I want the lateral distribution of the energy that a narrow electron beam leaves in a resist film, averaged over the thickness of the film. The film fills the depths 0 ≤ z ≤ t. Each electron enters at the origin along the z axis. Its lateral coordinates are x and y, and r² = x² + y². Angle brackets denote averages over electrons. I work from four premises.

(a) Deflections are independent events that occur along the depth as a Poisson process of constant rate, each with a uniformly distributed azimuth.

(b) Angles are small: a deflection adds a vector to the lateral slope of the track, and path length equals depth.

(c) Every electron crosses the film and loses the same energy S per unit depth at all depths. This energy is deposited on the track, and its loss leaves the deflection rate unchanged.

(d) Electrons that return from the substrate are not counted. This is what I mean by "forward".

Let ν(θ) dθ be the mean number of deflections per unit depth with size between θ and θ + dθ. I need three of its moments, which I take to be finite:

μ = ∫ ν(θ) dθ,  T = ∫ θ² ν(θ) dθ,  Q = ∫ θ⁴ ν(θ) dθ.

Here μ is the collision rate per unit depth and T is the scattering power. All three have the dimension of inverse length.

Problem 1. Find the mean square radius of a beam of zero initial width at depth z.

Solution. A deflection of size θⱼ and azimuth φⱼ at depth zⱼ changes the slope for the rest of the path, so it acts through the lever arm z − zⱼ. Summing over the deflections above z, I have

x = Σⱼ (z − zⱼ) θⱼ cos φⱼ,  y = Σⱼ (z − zⱼ) θⱼ sin φⱼ.

In x² + y² the cross term of two different deflections contains the cosine of the difference of their azimuths, which averages to zero by premise (a). The diagonal terms (z − zⱼ)² θⱼ² remain. A slice dz′ contributes on average T dz′ to the sum of the θⱼ², so the mean square slope at depth z is Tz, and the mean square radius is

σ²(z) = ⟨r²⟩ = ∫₀^z T (z − z′)² dz′ = Tz³/3.

I define b as the root-mean-square radius at the bottom of the film. Then

σ²(z) = b² (z/t)³,  b² = Tt³/3.  (1)

One power of z counts the deflections, and the other two come from the squared lever arm. I have made no assumption about the shape of the lateral distribution.

Problem 2. Find the limit in which the distribution at depth z is a Gaussian, and bound the departure from it.

Solution. The distribution is radially symmetric, so its two-dimensional Fourier transform at a wave vector of length k is G(k, z) = ⟨exp(ikx)⟩. A deflection at a distance ℓ above z multiplies exp(ikx) by exp(ikθℓ cos φ). The azimuthal mean of this factor is the Bessel function J₀(kθℓ). A slice dℓ, which contains a deflection with probability μ dℓ, therefore contributes the mean factor

1 − dℓ ∫ ν(θ) [1 − J₀(kθℓ)] dθ.

The slices are independent, so their factors multiply:

G = exp(−Φ),  Φ = ∫₀^z dℓ ∫ ν(θ) [1 − J₀(kθℓ)] dθ.  (2)

For real u the cosine lies between 1 − u²/2 and 1 − u²/2 + u⁴/24. I replace u by u cos φ and average over φ, using the means 1/2 of cos²φ and 3/8 of cos⁴φ. This gives

u²/4 − u⁴/64 ≤ 1 − J₀(u) ≤ u²/4.

With u = kθℓ, the integrals in (2) turn these bounds into

k²σ²/4 − k⁴Qz⁵/320 ≤ Φ ≤ k²σ²/4.

Write D = k²σ²/4 − Φ, which is not negative. Then G − exp(−k²σ²/4) = G [1 − exp(−D)]. Since 0 < G ≤ 1 and 1 − exp(−D) ≤ D, I obtain

0 ≤ G(k, z) − exp(−k²σ²/4) ≤ k⁴Qz⁵/320.  (3)

If Q tends to zero at fixed T, the transform tends to exp(−k²σ²/4) at every k. Its inverse is the radial Gaussian

g(r, z) = exp(−r²/σ²)/(πσ²).  (4)

This has unit integral over the plane and mean square radius σ²; each Cartesian coordinate has variance σ²/2. The Cauchy–Schwarz inequality gives T² ≤ μQ, so the limit requires μ to grow without bound: it is the limit of many weak deflections.

I call (4), with the width (1), the Gaussian model, and (2) with finite μ the collision model. At equal T they have the same mean square radius, and (3) bounds the difference of their transforms.

Problem 3. Average the Gaussian model over the thickness of the film.

Solution. By premise (c), one electron deposits on average the energy S g(r, z) per unit volume. The depth average of this is S f(r), where

f(r) = (1/t) ∫₀^t g(r, z) dz.

All depths have equal weight because S is constant. Each g has unit integral over the plane, so 2π ∫₀^∞ f(r) r dr = 1. This f, with the dimension of inverse area, is the depth-averaged forward point-spread function.

I introduce s = z/t and ξ = r²/b². Equations (1) and (4) give

f(r) = [1/(πb²)] ∫₀¹ s⁻³ exp(−ξ/s³) ds.  (5)

For r > 0 I substitute u = ξ/s³. Then

s = (ξ/u)^(1/3),  s⁻³ = u/ξ,  ds = −(1/3) ξ^(1/3) u^(−4/3) du.

The top of the film, s → 0, corresponds to u → ∞, and the bottom, s = 1, to u = ξ. Reversing the limits removes the minus sign:

f(r) = [1/(3πb² ξ^(2/3))] ∫_ξ^∞ u^(−1/3) exp(−u) du.

The upper incomplete gamma function, without any normalising factor, is

Γ(a, ξ) = ∫_ξ^∞ u^(a−1) exp(−u) du,

so my integral is the case a = 2/3. With b² ξ^(2/3) = b^(2/3) r^(4/3), the result is

f(r) = Γ(2/3, r²/b²)/(3π b^(2/3) r^(4/3)).  (6)

It holds for a beam of zero width under premises (a) to (d), in the Gaussian limit of Problem 2. Thickness and scattering power enter through the single length b, and b²f is a function of r/b alone.

Problem 4. Find the fraction F(r) of the deposited energy that lies within radius r, and the even moments of f. Compare f with a single Gaussian of the same mean square radius.

Solution. Integrating (4) over a disc of radius r gives 1 − exp(−r²/σ²). Its depth average is

F(r) = 1 − ∫₀¹ exp(−ξ/s³) ds.

An integration by parts in s gives

∫₀¹ exp(−ξ/s³) ds = exp(−ξ) − 3ξ ∫₀¹ s⁻³ exp(−ξ/s³) ds.

By (5) the last integral is πb²f, and (6) then yields

F(r) = 1 − exp(−ξ) + ξ^(1/3) Γ(2/3, ξ).  (7)

This rises from 0 at r = 0 to 1 as r → ∞. When I differentiate it, the two exponential terms cancel and leave dF/dξ = Γ(2/3, ξ)/(3ξ^(2/3)) = πb²f, as the definition of F requires.

Solving (7) numerically, I find that half of the energy lies within 0.245 b and nine tenths within 0.853 b.

For the moments I integrate over the plane first. The Gaussian (4) gives n! σ^(2n) for the mean of r^(2n), so the mean over f is

2π ∫₀^∞ r^(2n) f(r) r dr = n! b^(2n) ∫₀¹ s^(3n) ds = n! b^(2n)/(3n + 1).  (8)

The mean square radius is b²/4, so the root-mean-square radius is b/2, half its value at the bottom of the film. This case n = 1 follows from (1) alone and holds in the collision model too. The fourth moment is 2b⁴/7. Its ratio to the square of the second moment is 32/7, against 2 for a single Gaussian.

A single Gaussian with mean square radius b²/4 holds half of its energy within (b/2)√(ln 2) = 0.416 b and nine tenths within (b/2)√(ln 10) = 0.759 b. Thus f has the smaller half-energy radius and the larger nine-tenths radius.

Problem 5. Find the behaviour of f near the axis and far from it.

Solution. For small ξ I subtract the integral from 0 to ξ from the complete gamma function and expand the exponential in it:

Γ(2/3, ξ) = Γ(2/3) − (3/2) ξ^(2/3) + O(ξ^(5/3)),

with Γ(2/3) = 1.354. In (6) this gives

f(r) = Γ(2/3)/(3π b^(2/3) r^(4/3)) − 1/(2πb²) + O(r²/b⁴).  (9)

The function diverges on the axis as r^(−4/3). The divergence comes from the top of the film, where the beam has not yet spread: at r = 0 the integrand of (5) is s⁻³. The energy near the axis is nevertheless finite, since (7) gives F ≈ Γ(2/3) (r/b)^(2/3), which vanishes with r. Having no finite peak, f has no width at half maximum, and I describe its size by the radii of Problem 4.

For large ξ I integrate by parts in u:

Γ(2/3, ξ) = ξ^(−1/3) exp(−ξ) − (1/3) ∫_ξ^∞ u^(−4/3) exp(−u) du.

The remaining integral is positive and smaller than ξ^(−4/3) exp(−ξ). Hence

f(r) = (1 − δ) exp(−r²/b²)/(3πr²),  0 < δ < b²/(3r²).  (10)

The exponential in the tail is that of the widest layer, the one at the bottom of the film.

The scaled radius r/b is the only variable on which b²f depends, so one curve, plotted here on logarithmic axes, represents (6) for every thickness and scattering power. It follows the r^(−4/3) term of (9) near the axis and approaches the tail (10) from below at large radii, bending away from the power law across the marked radii 0.245 b and 0.853 b, which enclose half and nine tenths of the energy. The single Gaussian with the same mean square radius b²/4 lies below f both near the axis and in the tail, and above it in between.

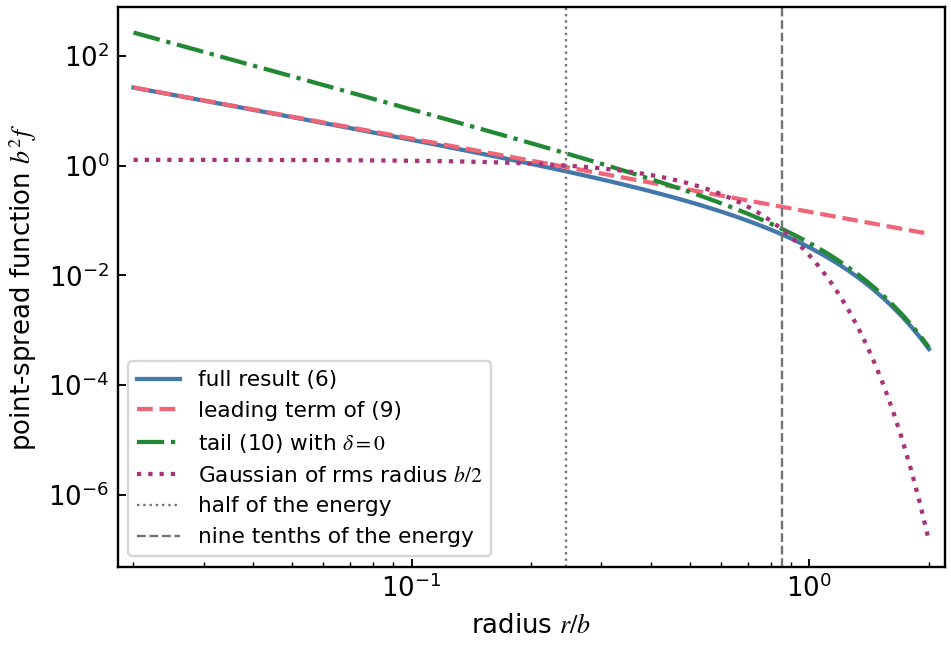

Problem 6. Find how forward scattering reduces the modulation of a periodic exposure and the peak of a beam of finite width. Bound the difference between the two models in each case.

Solution. The deposited energy is the convolution of the incident dose with the point-spread function. A dose proportional to 1 + cos kx, of period L = 2π/k, therefore gives a depth-averaged deposit proportional to 1 + M(k) cos kx, where M is the Fourier transform of f. Averaging exp(−k²σ²/4) over depth, with q = k²b²/4, and substituting u = qs³, I get

M(k) = ∫₀¹ exp(−qs³) ds = γ(1/3, q)/(3q^(1/3)).  (11)

Here γ(a, q) = Γ(a) − Γ(a, q) is the lower incomplete gamma function. For small q the integral is 1 − q/4 + O(q²), so M ≈ 1 − k²b²/16, in agreement with the mean square radius b²/4.

I mark quantities of the collision model with a prime. The depth average of (3) gives

0 ≤ M′(k) − M(k) ≤ k⁴Qt⁵/1920.  (12)

Now let the incident beam be parallel, with a Gaussian profile of mean square radius w². Its transform is exp(−k²w²/4), so at each depth the mean square radii add. The depth-averaged profile in the Gaussian model is

h(r) = ∫₀¹ exp[−r²/(w² + b²s³)]/[π(w² + b²s³)] ds.

It is finite on the axis. Relative to the incident peak 1/(πw²), its peak is

P = πw² h(0) = ∫₀¹ ds/(1 + b²s³/w²).  (13)

The inverse transform gives the difference between the models:

h′(r) − h(r) = (1/2π) ∫₀^∞ [M′(k) − M(k)] exp(−k²w²/4) J₀(kr) k dk.

I use (12), the bound |J₀| ≤ 1 and the integral ∫₀^∞ k⁵ exp(−k²w²/4) dk = 64/w⁶. At every radius,

πw² |h′(r) − h(r)| ≤ Qt⁵/(60w⁴).  (14)

On the axis J₀ = 1 and the integrand is not negative, so P′ ≥ P. Neither (12) nor (14) requires the number of collisions to be large.

Problem 7. Express μ, T and Q through the beam energy and the composition of the film, for scattering by screened nuclei.

Solution. An electron of kinetic energy E and rest mass m has momentum p and speed v given by

pc = √[E(E + 2mc²)],  pv = (pc)²/(E + mc²).

I model the film as independent atoms, with number density Nᵢ and atomic number Zᵢ for species i. At a distance R from an atom the electron has the potential energy −(Zᵢαħc/R) exp(−R/aᵢ), where α is the fine-structure constant. For the screening length I assume aᵢ = C a₀ Zᵢ^(−1/3), with a₀ the Bohr radius and C an assumed coefficient. The deflections of the model are elastic collisions with these potentials, treated in the first Born approximation without spin. To keep to premise (b), I include deflections up to an assumed cutoff θₘ and omit larger ones.

At a wave-number transfer K = pθ/ħ, the Born amplitude of this potential is

[2p/(ħ²v)] Zᵢαħc/(K² + 1/aᵢ²).

Its square is the cross-section per unit solid angle,

[2Zᵢαħc/(pv)]²/(θ² + θᵢ²)²,  θᵢ = ħ/(paᵢ),

where θᵢ now denotes the screening angle of species i. I multiply by Nᵢ and by the solid angle 2πθ dθ, and sum over species:

ν(θ) = Σᵢ Aᵢ 2θ/(θ² + θᵢ²)²,  Aᵢ = 4πNᵢ [Zᵢαħc/(pv)]².

With u = θ²/θᵢ², the three moments reduce to the integrals of 1, u and u² divided by (1 + u)², from 0 to ηᵢ = θₘ²/θᵢ². They are

μ = Σᵢ (Aᵢ/θᵢ²) ηᵢ/(1 + ηᵢ),

T = Σᵢ Aᵢ [ln(1 + ηᵢ) − ηᵢ/(1 + ηᵢ)],  (15)

Q = Σᵢ Aᵢθᵢ² [ηᵢ − 2 ln(1 + ηᵢ) + ηᵢ/(1 + ηᵢ)].

Together with (1), these formulas fix b. At a given energy and composition it grows as t^(3/2) and as the square root of the density.

Problem 8. Apply the results to 40 nm of hydrogen silsesquioxane exposed at 30 keV. Find b and the point-spread function, and decide which results of the Gaussian model carry over to the collision model.

Solution. I represent the resist by a model film with one H atom, one Si atom and 3/2 O atoms per formula unit. The atomic numbers are 1, 14 and 8, and the masses are 1.008, 28.085 and 15.999 amu. I assume a density of 1.4 g/cm³, a screening coefficient C = 0.9, a cutoff θₘ = 0.3 rad and an energy loss S = 1 eV/nm. All the numbers below belong to this model film.

The density corresponds to 15.9 formula units per nm³. The kinematics give pc = 178 keV and pv = 58.3 keV. The screening angles are 0.0233 rad for H, 0.0562 rad for Si and 0.0466 rad for O. From (15),

μ = 0.0127 nm⁻¹,  T = 9.05 × 10⁻⁵ nm⁻¹,  Q = 2.60 × 10⁻⁶ nm⁻¹.

An electron leaves St = 40 eV in the film, which is 0.13 % of its energy. Its root-mean-square slope at the bottom is √(Tt) = 0.0602. Equation (1) gives

b = 1.39 nm,

and the root-mean-square radius of the depth-averaged deposit is b/2 = 0.695 nm. The value of b depends on the cutoff: an assumed θₘ of 0.5 rad would give 1.64 nm. I keep the first cutoff.

In the Gaussian model, (6) and (7) give these values:

r = 0.1 nm:  f = 2.40 nm⁻²,  F = 0.2317
r = 0.5 nm:  f = 0.212 nm⁻²,  F = 0.6220
r = 1 nm:  f = 0.0476 nm⁻²,  F = 0.8528
r = 3 nm:  f = 1.05 × 10⁻⁴ nm⁻²,  F = 0.9995

Half of the energy lies within 0.340 nm and nine tenths within 1.18 nm. Multiplying f by S gives the depth-averaged energy density per incident electron, for example 0.0476 eV/nm³ at r = 1 nm.

In the collision model the mean number of deflections in the film is μt = 0.510, which is less than one. The probability of reaching depth z undeflected is exp(−μz). Undeflected electrons therefore deposit, on the axis itself, the energy fraction

(1/t) ∫₀^t exp(−μz) dz = [1 − exp(−μt)]/(μt) = 0.783.

This exceeds one half, whereas the Gaussian model has F(0) = 0. The tabulated values and the two enclosing radii are thus results of the Gaussian model and do not carry over to the collision model of this film. The root-mean-square radius b/2 does carry over, and so do the results of Problem 6 within their bounds.

For periodic exposures, (11) and (12) give:

L = 10 nm:  M = 0.9549,  0 ≤ M′ − M ≤ 0.022
L = 20 nm:  M = 0.9883,  0 ≤ M′ − M ≤ 0.0014
L = 40 nm:  M = 0.9970,  0 ≤ M′ − M ≤ 8.5 × 10⁻⁵

Since M′ ≥ M, the loss of modulation 1 − M calculated from (6) is an upper bound on the loss in the collision model. At the period of 20 nm the Gaussian model loses 1.17 % of the modulation, and the collision model loses between 1.04 % and that value.

Finally I take a beam with an assumed root-mean-square radius w = 5 nm. In both models the depth-averaged deposit has the root-mean-square radius √(w² + b²/4) = 5.05 nm. Equation (13) gives P = 0.982, and by (14) the peak P′ lies between this value and 0.989. For this beam in the 40 nm model film at 30 keV, the function (6) with b = 1.39 nm, convolved with the incident profile, reproduces the deposit of the collision model at every radius to within 0.71 % of the incident peak.